\section*{How a quartz resonator's phonon-limited $Q$ responds to a change}

A film-thickness monitor in a deposition chamber holds a Y-cut quartz plate. The plate normal is the crystal $Y$ axis, the motion is along $X$, and the fundamental thickness-shear resonance lies at 5 MHz and 298 K. Phonon relaxation (Akhiezer damping) is taken as the one loss mechanism. How do $Q$ and the product $fQ$ respond to each of these changes, made one at a time from the starting state?

\begin{enumerate}
\item The plate is driven at its third overtone, 15 MHz.
\item The phonon relaxation time falls to half.
\item The plate warms to 358 K, with the relaxation time held fixed.
\item The plate warms to 358 K, with a relaxation time proportional to $1/T$.
\item The phonon frequencies respond more strongly to shear: the size of their fractional shift per unit strain, an assumed parameter of the model, rises from an assumed 1 to an assumed 1.2.
\end{enumerate}

\subsection*{The result that answers the question}

Let $\gamma$ be the engineering shear strain, small and proportional to $e^{i\omega t}$, with $\omega=2\pi f$. Phonon group $i$ has frequency $\Omega_i$, heat capacity per volume $C_i$ and Gr\"uneisen parameter
\begin{equation}
g_i=-\frac{\partial\ln\Omega_i}{\partial\gamma}.
\end{equation}
The total heat capacity per volume is $C=\sum_i C_i$, and the heat-capacity-weighted mean and variance are
\begin{equation}
\bar g=\frac1C\sum_i C_i g_i,\qquad
V=\frac1C\sum_i C_i(g_i-\bar g)^2 .
\end{equation}

Without collisions the occupation of each group stays fixed. Since it depends on $\Omega_i/T_i$, the group temperature $T_i$ must follow $\Omega_i$. Strain therefore splits the groups in temperature. Collisions pull them back to a common temperature within a time $\tau$, and they conserve energy. With $\theta_i=T_i-T$ and $\bar\theta=\sum_i C_i\theta_i/C$,
\begin{equation}
\dot\theta_i=-g_iT\dot\gamma-\frac{\theta_i-\bar\theta}{\tau}.
\end{equation}
The model has no phonon transport between regions of different strain. The weighted mean of this equation gives $\bar\theta=-\bar gT\gamma$, which is in phase with the strain. The departures $u_i=\theta_i-\bar\theta$ obey
\begin{equation}
u_i=-(g_i-\bar g)\,T\,\frac{i\omega\tau}{1+i\omega\tau}\,\gamma .
\end{equation}

A change $\delta n_i$ in the occupation per volume contributes $-g_i\hbar\Omega_i\,\delta n_i$ to the stress, and $\hbar\Omega_i\,\delta n_i=C_i(\theta_i+g_iT\gamma)$. The part of the stress that can lag or lead the strain is thus $-\sum_i g_iC_iu_i$. All other terms are in phase with $\gamma$ and belong to the low-frequency modulus $M=\rho v^2$, where $\rho$ is the density and $v$ the shear-wave speed. The complex modulus becomes
\begin{equation}
M^*(\omega)=M+CTV\,\frac{i\omega\tau}{1+i\omega\tau}.
\end{equation}
With $Q=\mathrm{Re}\,M^*/\mathrm{Im}\,M^*$ and $\delta=CTV/M$,
\begin{equation}
Q=\frac{1+(1+\delta)\,\omega^2\tau^2}{\delta\,\omega\tau}.
\end{equation}
For $\omega\tau\ll1$ and $(1+\delta)\omega^2\tau^2\ll1$ this reduces to
\begin{equation}
\frac1Q=\frac{CTV\,\omega\tau}{\rho v^2},\qquad
fQ=\frac{\rho v^2}{2\pi\,CTV\,\tau}.
\end{equation}

\subsection*{Prediction by reasoning}

In the same limit $u_i=-(g_i-\bar g)T\tau\dot\gamma$. The departure is set by how far the strain moves the group temperatures during one relaxation time. This departure produces the stress that does net work. In each of these changes, at equal strain amplitude, a larger departure means a lower $Q$.

\textbf{Third overtone.} At equal strain amplitude the strain rate is three times as large, and so is the departure. $Q$ falls to one third. The product $fQ$ stays put, because the factor 3 in $f$ cancels the factor $1/3$ in $Q$.

\textbf{Shorter relaxation time.} Faster collisions reduce the damping. They leave the groups half as much time to drift apart, so the out-of-phase stress halves. Both $Q$ and $fQ$ double.

\textbf{Warming at fixed $\tau$.} A given fractional frequency shift moves a group temperature by an amount proportional to $T$. The departure grows with $T$, and both $Q$ and $fQ$ fall as $1/T$.

\textbf{Warming with $\tau\propto1/T$.} The larger temperature shift now meets a shorter relaxation time. The product $T\tau$ is constant, so neither $Q$ nor $fQ$ changes.

\textbf{Stronger Gr\"uneisen response.} The spread of the $g_i$ acts twice: it drives the group temperatures apart, and it converts their departures into stress. The loss grows as the square of the spread, so $Q$ and $fQ$ fall by that square.

\subsection*{Prediction by calculation}

The model sets piezoelectric coupling to zero. For this cut and polarization the modulus is then $C_{66}$, which trigonal symmetry ties to two other constants. The compiled values of Xie (2023) at 298 K are $C_{11}=$ 86.79 GPa and $C_{12}=$ 6.986 GPa, so
\begin{equation}
\rho v^2=C_{66}=\frac{C_{11}-C_{12}}{2}=39.9\ \mathrm{GPa}.
\end{equation}
The density is not needed separately.

The phonon inputs are assumed: $C=$ 2 J/(cm$^3$ K), $\tau=$ 1 ps, and two groups of equal heat capacity with the assumed values $g=+$1 and $g=-$1. Their mean is zero and their variance is $V=$ 1.0. The values of $Q$ below therefore belong to the model. In the warming cases $C$, $V$ and $C_{66}$ are held fixed.

At the start, $\omega\tau$ is 31.4 millionths. The result gives
\begin{equation}
fQ=10.7\ \mathrm{THz},\qquad
Q=2.13\ \text{million}.
\end{equation}

For a free plate of thickness $h$, the $n$th thickness-shear resonance fits $n$ half-waves into $h$, so $f_n=nv/(2h)$. This fixes the overtone frequency in the first change. In the fourth change the relaxation time becomes 0.832 ps. In the fifth the assumed Gr\"uneisen parameters become $\pm$1.2, and the variance becomes 1.44.

\begin{center}
\begin{tabular}{lccc}
Change & $Q$ (millions) & $Q/Q_{\mathrm{start}}$ & $fQ$ (THz)\\
\hline
Starting state & 2.13 & 1 & 10.7\\
Third overtone & 0.710 & 0.333 & 10.7\\
Half the relaxation time & 4.26 & 2 & 21.3\\
Warmer, $\tau$ fixed & 1.77 & 0.832 & 8.87\\
Warmer, $\tau\propto1/T$ & 2.13 & 1 & 10.7\\
Stronger $g$ response & 1.48 & 0.694 & 7.40
\end{tabular}
\end{center}

The calculation confirms each predicted sign and ratio. Warming at fixed $\tau$ lowers $Q$ by 16.8\%, while the stronger Gr\"uneisen response lowers it by 30.6\%. In every row the term $(1+\delta)\omega^2\tau^2$, dropped in the low-frequency limit, is below one part in a million.

\subsection*{What decides the sign of the temperature response}

The two warming cases differ in the law for $\tau$ alone. Let $\tau\propto T^{-p}$, again with $C$, $V$ and $\rho v^2$ fixed. Then
\begin{equation}
Q\propto T^{\,p-1},\qquad
\frac{d\ln Q}{d\ln T}=p-1 .
\end{equation}
Warming lowers $Q$ for $p<1$, leaves it unchanged for $p=1$ and raises it for $p>1$. To predict the temperature response of this model, first find the exponent $p$, then compare it with 1.

Warming lowers $Q$ for $p=0$, leaves it unchanged for $p=1$ and raises it for $p=2$. The figure shows these three cases as $Q/Q_{\mathrm{start}}$ against temperature, with $f=$ 5 MHz, $C$, $V$ and $\rho v^2$ held fixed and the same $\tau=$ 1 ps at 298 K. From this common starting point the curves separate, and at 358 K they reach 0.832, 1 and 1.20 in order of increasing $p$.

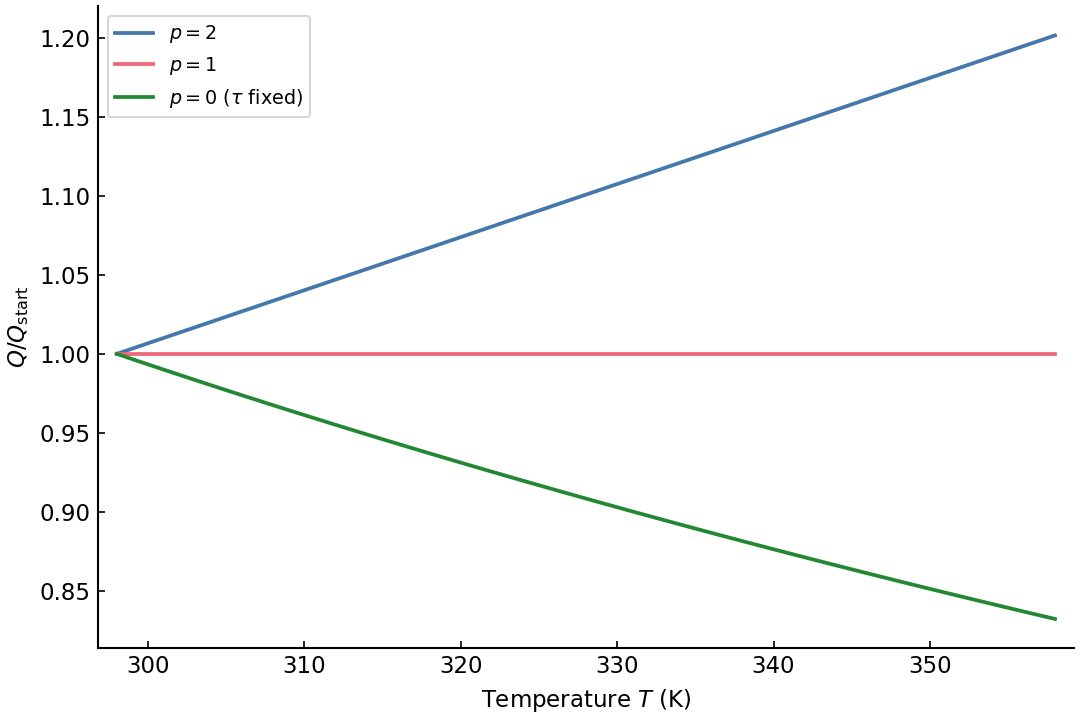

